Dear colleague,

Take your thinned, back-illuminated CCD, 15 µm thick, at 900 nm. As the wavelength is scanned, interference between its two faces puts fringes on the absorbed power. Change one thing at a time. Does the fringe contrast rise or fall, and by how much?

(a) The internal reflectance of the entrance face is cut to a quarter.
(b) The silicon is made twice as thick.
(c) The absorption coefficient falls from α to α′.
(d) The sensor is turned round, so that light enters through the other face.

THE MODEL

The faces are flat, parallel and lossless, and monochromatic light arrives at normal incidence with the same power at every wavelength. R₁ and R₂ are the internal power reflectances of the entrance and far faces, and φ₁ and φ₂ their reflection phases. Intensity decays as exp(−αz). Over one fringe I hold α, R₁, R₂, φ₁ and φ₂ constant.

A round trip covers 2d, so it multiplies the field amplitude by s exp(iδ), where

s = √(R₁R₂) exp(−αd),  δ = 4πnd/λ + φ₁ + φ₂.

Summing all round trips multiplies the intensity inside by 1/|1 − s exp(iδ)|². The forward and backward waves together then absorb the fraction

A = (1 − R₁)(1 − E)(1 + R₂E) / (1 + s² − 2s cos δ),  E = exp(−αd).

Here the entrance transmittance is taken as 1 − R₁, its value for weak absorption. I have also dropped the standing-wave term, which would add

α√R₂ E [sin(2kd + φ₂) − sin φ₂]/k,  k = 2πn/λ,

to the product (1 − E)(1 + R₂E).

A peaks at cos δ = 1 and is lowest at cos δ = −1. The peak-to-valley ratio is therefore

C = [(1 + s)/(1 − s)]²,  or  ln C = 4 artanh s.

With the group index n_g = n − λ dn/dλ, the phase changes at the rate dδ/dλ = −4πn_g d/λ². One fringe is a phase change of 2π, so for a slope that is constant across the fringe the spacing is

Δλ = λ²/(2n_g d).

My assumed model values are α = 300 cm⁻¹, α′ = 200 cm⁻¹, R₁ = 0.10, R₂ = 0.20, n = 3.6 and n_g = 4. The numbers below belong to this model. In its starting state the dropped term is at most 0.17 % of the product it would join.

FIRST BY REASONING

Contrast depends on s alone, and it rises with s. The series artanh s = s + s³/3 + … has positive terms, so ln C changes by a larger factor than s when s grows, and by a smaller factor when s shrinks.

(a) s contains √R₁. A quarter of the reflectance means half of s, so ln C drops to less than half. The spacing stays put, since it contains no reflectance.

(b) The round trip gets longer and the returning wave weaker: s is multiplied by exp(−αd). Contrast falls. Here αd = 0.450, which is below ln 2, so s keeps more than half its value. Doubling the thickness therefore does less than change (a). It also halves the spacing.

(c) Less absorption lets more light complete the round trip. s grows by the factor exp[(α − α′)d], and contrast rises. With n_g held fixed, the spacing does not move.

(d) Exchanging R₁ and R₂ leaves their product alone, so neither contrast nor spacing changes. The signal level does change, because the prefactor of A treats the two faces differently.

THEN BY CALCULATION

Start: s = 0.0902, C = 1.436, Δλ = 6.75 nm
(a): s = 0.0451, C = 1.198, Δλ = 6.75 nm
(b): s = 0.0575, C = 1.259, Δλ = 3.38 nm
(c): s = 0.105, C = 1.523, Δλ = 6.75 nm
(d): s = 0.0902, C = 1.436, Δλ = 6.75 nm

Relative to the start, ln C is multiplied by 0.4990 in (a), 0.6366 in (b) and 1.163 in (c). The signs and the order agree with the reasoning.

For (d), the absorbed power at every phase δ is multiplied by

(1 − R₂)(1 + R₁E) / [(1 − R₁)(1 + R₂E)] = 0.839.

Turning the sensor round costs 16.1 % of the signal and leaves the relative ripple as it was.

How much extra silicon would match the coating change in (a)? The added thickness x must halve s, so exp(−αx) = 1/2 and

x = ln 2/α = 23.1 µm.

That is more than the sensor's present thickness. The two routes then give the same C, but the thicker sensor has its fringes 2.66 nm apart, against 6.75 nm for the recoated one.

All three curves of the contrast C fall as the silicon thickens: one for the starting values R₁ = 0.10 and α = 300 cm⁻¹, one with only R₁ cut to a quarter, and one with only α lowered to α′ = 200 cm⁻¹, all at R₂ = 0.20. At your present thickness, the vertical line, they show the fall in (a) and the rise in (c), while (b) follows the starting curve down to 30 µm. That curve reaches the horizontal line, the contrast of the recoated sensor, only at 38.1 µm.

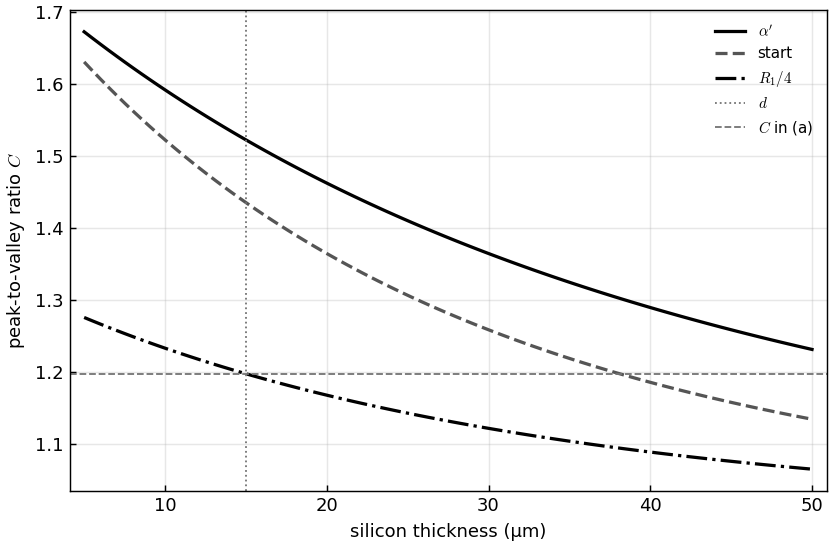

